# Self-inhibition of copper conversion in a stirred reactor

A copper(I) precursor CuXL, in which X is an anionic ligand and L a neutral one, is taken to deposit copper by the disproportionation

$$2\,\mathrm{CuXL(g)}\rightarrow \mathrm{Cu(s)}+\mathrm{CuX_2(g)}+ 2\,\mathrm{L(g)}. \tag{1}$$

Each consumed precursor molecule releases one molecule of L. The model of this process rests on the following premises.

**Reactor.** The wafers are loaded as a batch, while the gas flows through continuously. The gas is ideal, in a steady state, and at uniform temperature and total pressure $p$. It is perfectly stirred, so its composition at every wafer surface is that of the outlet. Reaction takes place on a copper surface of constant area $A$, and neither in the gas nor on other surfaces. The feed carries precursor at the molar rate $F$ and an inert carrier at the rate $DF$, where $D\ge 0$ is the dilution. The feed contains no free L unless this is stated.

**Surface.** The copper has identical sites, written $\ast$, each of which is vacant or holds one CuX fragment. The fragments are distributed at random and occupy a fraction $\theta$ of the sites. Free L, $\mathrm{CuX_2}$ and the carrier occupy none. The growing film renews the sites, so their number is constant. Two steps occur:

$$\mathrm{CuXL(g)}+\ast\;\rightleftharpoons\;\mathrm{CuX}^{\ast}+\mathrm{L(g)}, \tag{2}$$

$$2\,\mathrm{CuX}^{\ast}\rightarrow \mathrm{Cu(s)}+\mathrm{CuX_2(g)}+ 2\,{\ast} . \tag{3}$$

Step (2) is a ligand exchange, in which CuX trades its ligand for a surface site. Its forward and reverse rates per unit area are $k_a p_{\mathrm P}(1-\theta)$ and $k_d p_{\mathrm L}\theta$, where $p_{\mathrm P}$ and $p_{\mathrm L}$ are the partial pressures of precursor and free ligand. Step (3) is irreversible and deposits copper at the molar rate $r=k\theta^2$ per unit area. Twice step (2) plus step (3) gives reaction (1).

**Notation.** The conversion $\chi$ is the fraction of the precursor feed that is consumed, and $u=1-\chi$ is the unconverted fraction.

## Problem 1. Composition of the stirred gas

Express $p_{\mathrm P}$ and $p_{\mathrm L}$ in terms of the conversion. Relate the conversion to the deposition rate, and find the limit that the feed sets on that rate.

**Solution.** Precursor is consumed at the rate $F\chi$. By reaction (1), the outlet carries precursor at the rate $F(1-\chi)$, free ligand at $F\chi$, $\mathrm{CuX_2}$ at $F\chi/2$ and carrier at $DF$. These flows add up to $F\Sigma$, with $\Sigma=1+D+\chi/2$. The last term of $\Sigma$ arises because two gas molecules are turned into three. The mole fractions in the reactor are those of the outlet, so

$$p_{\mathrm P}=p\,\frac{1-\chi}{\Sigma},\qquad p_{\mathrm L}=p\,\frac{\chi}{\Sigma}. \tag{4}$$

Both pressures contain the factor $p/\Sigma$, which cancels from their ratio:

$$\frac{p_{\mathrm L}}{p_{\mathrm P}}=\frac{\chi}{1-\chi}. \tag{5}$$

Each deposited copper atom uses two precursor molecules, so the precursor balance is

$$F\chi=2Ar. \tag{6}$$

The film therefore receives the fraction $\chi/2$ of the copper fed, and an equal fraction leaves as $\mathrm{CuX_2}$. Since $\chi\le1$, the deposition rate cannot exceed the supply limit $F/(2A)$, whatever the surface kinetics.

## Problem 2. The surface rate law

(a) Find the coverage when the ligand exchange is at equilibrium, and the condition under which the steady coverage is close to this value. (b) Find the deposition rate and its reaction orders in precursor and ligand.

**Solution.** (a) In the steady state, the net rate at which step (2) supplies fragments equals the rate at which step (3) removes them:

$$k_a p_{\mathrm P}(1-\theta)-k_d p_{\mathrm L}\theta=2k\theta^2. \tag{7}$$

Exchange equilibrium means that the two terms on the left balance. Define $K=k_a/k_d$, which is dimensionless because step (2) has one gas molecule on each side. The equilibrium coverage $\theta_e$ satisfies $Kp_{\mathrm P}(1-\theta_e)=p_{\mathrm L}\theta_e$, so

$$\theta_e=\frac{Kp_{\mathrm P}}{Kp_{\mathrm P}+p_{\mathrm L}}. \tag{8}$$

The left side of Eq. (7) can be rewritten as $k_a p_{\mathrm P}(1-\theta/\theta_e)$. The relative departure of the steady coverage from equilibrium is then

$$\varepsilon\equiv 1-\frac{\theta}{\theta_e}=\frac{ 2r}{k_a p_{\mathrm P}}. \tag{9}$$

The coverage is close to $\theta_e$ when precursor is consumed much more slowly than it would adsorb on a vacant surface. From here on we take $\varepsilon\ll1$ as a premise and set $\theta=\theta_e$, except where a finite exchange rate is expressly retained.

(b) The deposition rate is

$$r=k\left(\frac{Kp_{\mathrm P}}{Kp_{\mathrm P}+p_{\mathrm L}}\right)^{2}. \tag{10}$$

Without free ligand the surface is saturated and $r=k$. Free ligand lowers the rate by returning adsorbed fragments to the gas as CuXL. Logarithmic differentiation gives the orders

$$\frac{\partial\ln r}{\partial\ln p_{\mathrm P}}=2(1-\theta),\qquad \frac{\partial\ln r}{\partial\ln p_{\mathrm L}}=-2(1-\theta). \tag{11}$$

They add up to zero, so multiplying both partial pressures by the same factor leaves the rate unchanged. For $p_{\mathrm L}\gg Kp_{\mathrm P}$ the rate becomes $kK^2(p_{\mathrm P}/p_{\mathrm L})^2$, which is of second order in the precursor and of inverse second order in the ligand.

## Problem 3. The conversion equation

(a) Combine the reactor balance with the rate law to obtain an equation for $\chi$. (b) Show that it has a single physical root, and find that root for slow reaction. (c) Determine the effect of dilution.

**Solution.** (a) Define the Damköhler number as the rate at which a saturated surface would consume precursor, divided by the rate at which precursor is fed:

$$\mathrm{Da}=\frac{ 2kA}{F}. \tag{12}$$

The factor of two is the stoichiometric factor of Eq. (6), which now reads $\chi=\mathrm{Da}\,\theta^2$. Inserting the pressure ratio (5) into Eq. (8) gives the coverage, and with it the conversion equation:

$$\theta=\frac{K(1-\chi)}{\chi+K(1-\chi)},\qquad \boxed{\;\chi=\mathrm{Da}\left[\frac{K(1-\chi)}{\chi+K(1-\chi)}\right]^{2}}. \tag{13}$$

The reaction inhibits itself: a higher conversion puts more ligand into the gas for each remaining precursor molecule, and this lowers the coverage. The factor $\theta^2=\chi/\mathrm{Da}=r/k$ is the rate relative to that of a saturated surface.

(b) Solving Eq. (13) for the Damköhler number gives

$$\mathrm{Da}=\chi\left[1+\frac{\chi}{K(1-\chi)}\right]^{2}. \tag{14}$$

For $0<\chi<1$ and $K>0$, both factors on the right are positive and strictly increasing. Their product rises continuously from zero at $\chi=0$ to infinity as $\chi\to1$. Each positive Da therefore corresponds to a single conversion between 0 and 1, and this conversion increases with Da. At fixed $\chi$ the right side decreases with $K$, so at fixed Da the conversion also increases with $K$.

For small $\chi$, Eq. (14) expands to $\mathrm{Da}=\chi+2\chi^2/K+O(\chi^3)$. Inverting the series gives

$$\chi=\mathrm{Da}-(2/K)\,\mathrm{Da}^2+O(\mathrm{Da}^3).$$

The first term is the conversion by a saturated surface, and the second is the first effect of the released ligand.

(c) Neither $D$ nor $p$ appears in Eq. (13). Adding carrier at fixed $F$, $A$ and temperature lowers $p_{\mathrm P}$ and $p_{\mathrm L}$ by the same factor and leaves the coverage, the conversion and the deposition rate unchanged. This independence holds at fixed Da. If the dilution is instead increased at a fixed total feed $(1+D)F$, then $F$ falls, Da rises and the conversion increases.

## Problem 4. The limit of large Damköhler number

(a) Find the unconverted fraction as $\mathrm{Da}\to\infty$ at fixed $K$, together with its first correction. (b) State the range in which this limit is consistent with exchange equilibrium.

**Solution.** (a) Put $s=\mathrm{Da}^{-1/2}$. The balance $\chi=\mathrm{Da}\,\theta^2$ gives $\theta=s\sqrt{1-u}$, and the equilibrium condition reads $Ku(1-\theta)=(1-u)\theta$. Eliminating $\theta$ yields

$$Ku=\frac{s\,(1-u)^{3/2}}{1-s\sqrt{1-u}}. \tag{15}$$

For $s<1$ the numerator is smaller than $s$ and the denominator is larger than $1-s$. Hence $0<u<s/[K(1-s)]$, and $u$ tends to zero with $s$. Equation (15) then shows that $Ku/s\to1$, that is,

$$\boxed{\;1-\chi\simeq\frac{1}{K\,\mathrm{Da}^{1/2}}\;}\qquad(\mathrm{Da}\to\infty). \tag{16}$$

Like Eq. (13), this result is independent of dilution at fixed Da. The square root comes from the second-order surface step. When nearly all the precursor is consumed, the balance forces the coverage down to $\theta\simeq\mathrm{Da}^{-1/2}$. Exchange equilibrium maintains that coverage with $p_{\mathrm P}/p_{\mathrm L}\simeq\theta/K$, and by Eq. (5) this pressure ratio is $u$ to leading order. In this limit, halving the unconverted fraction requires four times the Damköhler number.

To find the correction, expand the right side of Eq. (15) as $s[1+s-3u/2+O(s^2)]$ and insert $u\simeq s/K$ in the bracket:

$$u=\frac{1}{K\,\mathrm{Da}^{1/2}}\left[1+\left(1-\frac{3}{ 2K}\right)\mathrm{Da}^{-1/2}+O(\mathrm{Da}^{-1})\right]. \tag{17}$$

The expansion uses the smallness of both $s$ and $s/K$, so it requires $\mathrm{Da}^{1/2}\gg1$ and $K\,\mathrm{Da}^{1/2}\gg1$.

How large must Da be for the limiting law to hold? The figure compares the unconverted fraction from Eq. (13) with the law (16) for $K=1$ and $K$ = 10, at exchange equilibrium and with a ligand-free feed. Both curves lie close to their limiting lines of slope $-1/2$ once Da exceeds about 100, and they approach them from below for the smaller $K$ and from above for the larger, as the sign of the correction in Eq. (17) predicts.

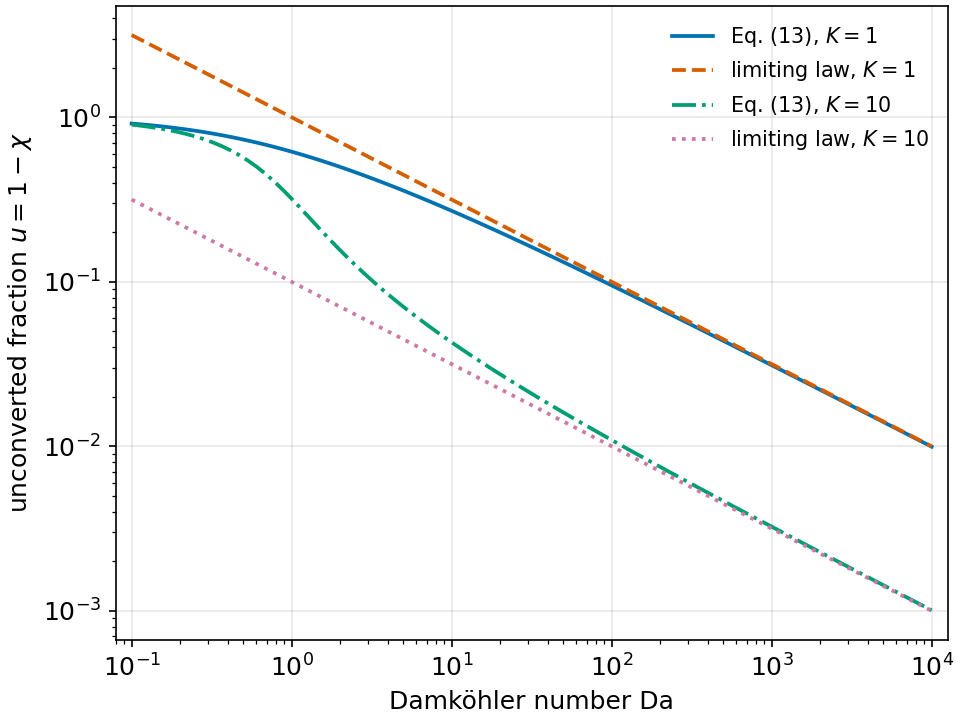

(b) Define the exchange number $\Lambda=k_a pA/F$. Inserting Eqs. (4) and (6) into Eq. (9), and then using Eq. (16) with $\Sigma\to D+\tfrac{3}{2}$, gives

$$\varepsilon=\frac{\chi\,\Sigma}{\Lambda\,u}\simeq\frac{\left(D+\tfrac{3}{2}\right)K\,\mathrm{Da}^{1/2}}{\Lambda}. \tag{18}$$

The limiting law (16) is therefore consistent with the premises when

$$\mathrm{Da}^{1/2}\gg1,\qquad 1\ll K\,\mathrm{Da}^{1/2}\ll\frac{\Lambda}{D+\tfrac{3}{2}}.$$

The last inequality bounds the dilution over which the conversion is independent of $D$. If Da is raised by enlarging $A$ or reducing $F$ at fixed $p$, $D$ and rate constants, then $\Lambda=\mathrm{Da}\,k_ap/(2k)$ grows in proportion, and $\varepsilon$ falls as $\mathrm{Da}^{-1/2}$. If Da is raised by increasing $k$ at fixed $\Lambda$, the estimate (18) grows as $\mathrm{Da}^{1/2}$, and the inequality sets an upper limit on Da.

## Problem 5. Response to load, feed and added ligand

(a) At fixed $K$, find the logarithmic sensitivities of the deposition rate to $k$, $F$ and $A$. (b) Find how Eq. (16) changes when the feed also carries free L at the rate $\beta F$.

**Solution.** (a) From $1/\theta=1+\chi/[K(1-\chi)]$ it follows that $d\ln\theta/d\ln\chi=-(1-\theta)/(1-\chi)$. Differentiating $\ln\mathrm{Da}=\ln\chi-2\ln\theta$ and taking the reciprocal gives

$$\sigma\equiv\frac{d\ln\chi}{d\ln\mathrm{Da}}=\frac{1-\chi}{1-\chi+2(1-\theta)}, \tag{19}$$

which lies between 0 and 1. Since $r=F\chi/(2A)$ and $\mathrm{Da}=2kA/F$,

$$\frac{\partial\ln r}{\partial\ln k}=\sigma,\qquad \frac{\partial\ln r}{\partial\ln F}=1-\sigma,\qquad \frac{\partial\ln r}{\partial\ln A}=-(1-\sigma). \tag{20}$$

As $\mathrm{Da}\to0$, $\sigma$ tends to 1, and the rate is set by the surface rate constant. At large Da, $\sigma\simeq u/2$ tends to zero, and the rate approaches the supply limit, which is inversely proportional to the loaded area.

(b) The ligand now leaves at the rate $F(\beta+\chi)$, so $p_{\mathrm L}/p_{\mathrm P}=(\beta+\chi)/(1-\chi)$. The equilibrium condition becomes $Ku(1-\theta)=(\beta+\chi)\theta$, while $\theta=s\sqrt{\chi}$ is unchanged. The argument of Problem 4 then gives

$$\chi=\mathrm{Da}\left[\frac{K(1-\chi)}{\beta+\chi+K(1-\chi)}\right]^2,\qquad u\simeq\frac{1+\beta}{K\,\mathrm{Da}^{1/2}}\quad(\mathrm{Da}\to\infty). \tag{21}$$

Added ligand changes the pressure ratio, and it multiplies the limiting unconverted fraction by $1+\beta$. Equation (16) is the case $\beta=0$.

## Problem 6. The case K = 1

(a) Solve the conversion equation for $K=1$. (b) Derive the equation that replaces it when the exchange rate is finite. (c) Compare its dependence on dilution with that of an uninhibited second-order law, $r=k_2p_{\mathrm P}^2$.

**Solution.** (a) For $K=1$ the denominator in Eq. (13) equals 1, so $\theta=u$. The conversion equation becomes $\mathrm{Da}\,u^2+u-1=0$. Its positive root, the deposition rate and the sensitivity (19) are

$$u=\frac{2}{1+\sqrt{1+4\cdot\mathrm{Da}}},\qquad r=k(1-\chi)^2,\qquad \sigma=\frac{1-\chi}{1+\chi}. \tag{22}$$

At large Da the root expands to $u\simeq\mathrm{Da}^{-1/2}-\mathrm{Da}^{-1}/2$, in agreement with Eq. (17). The second relation shows that, at fixed $k$, any change of feed or load that raises the conversion lowers the deposition rate. With ligand in the feed, the denominator in Eq. (21) equals $1+\beta$, so the same root applies with Da replaced by $\mathrm{Da}/(1+\beta)^2$.

(b) Return to a ligand-free feed and keep Eq. (7) in full. With $k_d=k_a$ and the pressures (4), its left side is $(k_ap/\Sigma)[u(1-\theta)-\chi\theta]=(k_ap/\Sigma)(u-\theta)$. Its right side is $F\chi/A$ by Eq. (6). Since $\theta=\sqrt{\chi/\mathrm{Da}}$ still holds,

$$1-\chi-\sqrt{\frac{\chi}{\mathrm{Da}}}=\frac{\chi}{\Lambda}\left(1+D+\frac{\chi}{2}\right). \tag{23}$$

The left side decreases with $\chi$ from 1 and vanishes at the equilibrium conversion, while the right side increases from zero. There is thus a single root. It lies below the equilibrium conversion and approaches it as $\Lambda\to\infty$.

(c) For the second-order law, Eqs. (4) and (6) give

$$\chi=B\,\frac{(1-\chi)^2}{(1+D+\chi/2)^2},\qquad B=\frac{ 2Ak_2p^2}{F}. \tag{24}$$

Hence $u=\Sigma\sqrt{\chi/B}$, which tends to $(D+\tfrac{3}{2})/B^{1/2}$ at large $B$. Both rate laws make $u$ proportional to $(F/A)^{1/2}$ in the limit, so this exponent does not distinguish them. Dilution does: the limiting $u$ is proportional to $(D+\tfrac{3}{2})/p$ for the second-order law, whereas Eq. (16) contains neither $D$ nor $p$.

## Problem 7. A batch of 25 wafers

A stirred reactor holds 25 wafers of diameter 300 mm, each coated with copper on one face. The precursor feed is $F$ = 10⁻⁴ mol/s and is free of ligand. The total pressure is 500 Pa and the dilution is $D$ = 10. The following are assumed parameters of the model: $K$ = 1, $k$ = 10⁻³ mol/(m² s), $k_a$ = 10⁻³ mol/(m² s Pa), and a molar volume of the film $V_m$ = 7 cm³/mol. The results are those of this model system.

(a) Find the conversion, the growth rate $v=V_mr$ and the time needed to deposit 100 nm. Compare the unconverted fraction with the limiting law.

(b) Compare the full load with smaller loads at the same feed.

(c) Find the feed that doubles the growth rate of the full load, and the feed that gives a conversion of 0.95.

(d) Find the effect of raising the dilution to $D$ = 100 at fixed $F$ and $p$, and compare it with the effect of adding ligand.

**Solution.** (a) The copper area is $A$ = 1.77 m², so Eq. (12) gives Da = 35.3. By Eq. (22), the unconverted fraction is $u$ = 0.155 and the conversion is $\chi$ = 0.845. The film receives 42.3 % of the copper fed.

The gas contains 5.47 molecules of free ligand for each precursor molecule. The coverage is $\theta=u$, and the growth rate is

$v=V_mku^2$ = 0.167 nm/s,

so that 100 nm takes 597 s. A saturated surface would grow at $V_mk$ = 7 nm/s, but the feed can support no more than $V_mF/(2A)$ = 0.198 nm/s. The released ligand lowers the coverage until the rate is the fraction $\chi$ of this supply limit.

The limiting law (16) gives $u\simeq$ 0.168, which is too high by 8.8 % of the value from Eq. (22). With the first correction, Eq. (17) gives 0.154, which is too low by 0.38 %.

(b) At fixed feed, Da is proportional to the number of wafers. Equation (22) gives the following values.

| Wafers | Da | Conversion $\chi$ | Coverage $\theta$ | Growth rate (nm/s) |
|---|---|---|---|---|
| 1 | 1.41 | 0.441 | 0.559 | 2.19 |
| 5 | 7.07 | 0.688 | 0.312 | 0.681 |
| 10 | 14.1 | 0.767 | 0.233 | 0.380 |
| 25 | 35.3 | 0.845 | 0.155 | 0.167 |

Going from one wafer to the full load lowers the growth rate by a factor of 13.1. The total rate of copper deposition, $F\chi/2$, rises by a factor of 1.92. At full load $\sigma$ = 0.0838. By Eq. (20), a small relative change in $k$ is passed on to the growth rate with this factor, and a small relative change in $F$ with the factor $1-\sigma$ = 0.916.

(c) Since $v=V_mku^2$, doubling the rate requires $u'=u\sqrt{2}$, so the conversion falls to $\chi'$ = 0.781. Equation (6) then gives $F'/F=2\chi/\chi'$ = 2.16.

For a conversion of 0.95, Eq. (14) requires $\mathrm{Da}=\chi/(1-\chi)^2$ = 380. The feed must be multiplied by a factor of 0.0930, to 9.30 × 10⁻⁶ mol/s, and the growth rate falls to 0.0175 nm/s.

(d) The added carrier leaves Da unchanged, so at exchange equilibrium the conversion remains 0.845. To check the premise, evaluate the first form of Eq. (18) at this conversion with $\Lambda$ = 8840. The result is $\varepsilon$ = 0.0071 at $D$ = 10 and $\varepsilon$ = 0.063 at $D$ = 100. Solving Eq. (23), which retains the finite exchange rate, gives conversions of 0.844 and 0.837 at the two dilutions.

For comparison, choose $k_2$ so that the second-order law (24) gives the conversion 0.845 at $D$ = 10. The same increase of dilution would then lower its conversion to 0.252.

Free ligand fed at the same molar rate as the precursor corresponds to $\beta=1$ and replaces Da by $\mathrm{Da}/4$ in the root of Eq. (22). This lowers the equilibrium conversion of the full load from 0.845 to 0.715. One mole of added ligand per mole of precursor thus lowers the conversion by 0.13, whereas 90 additional moles of carrier lower it by 0.0078 at the assumed exchange rate, and leave it unchanged at exchange equilibrium.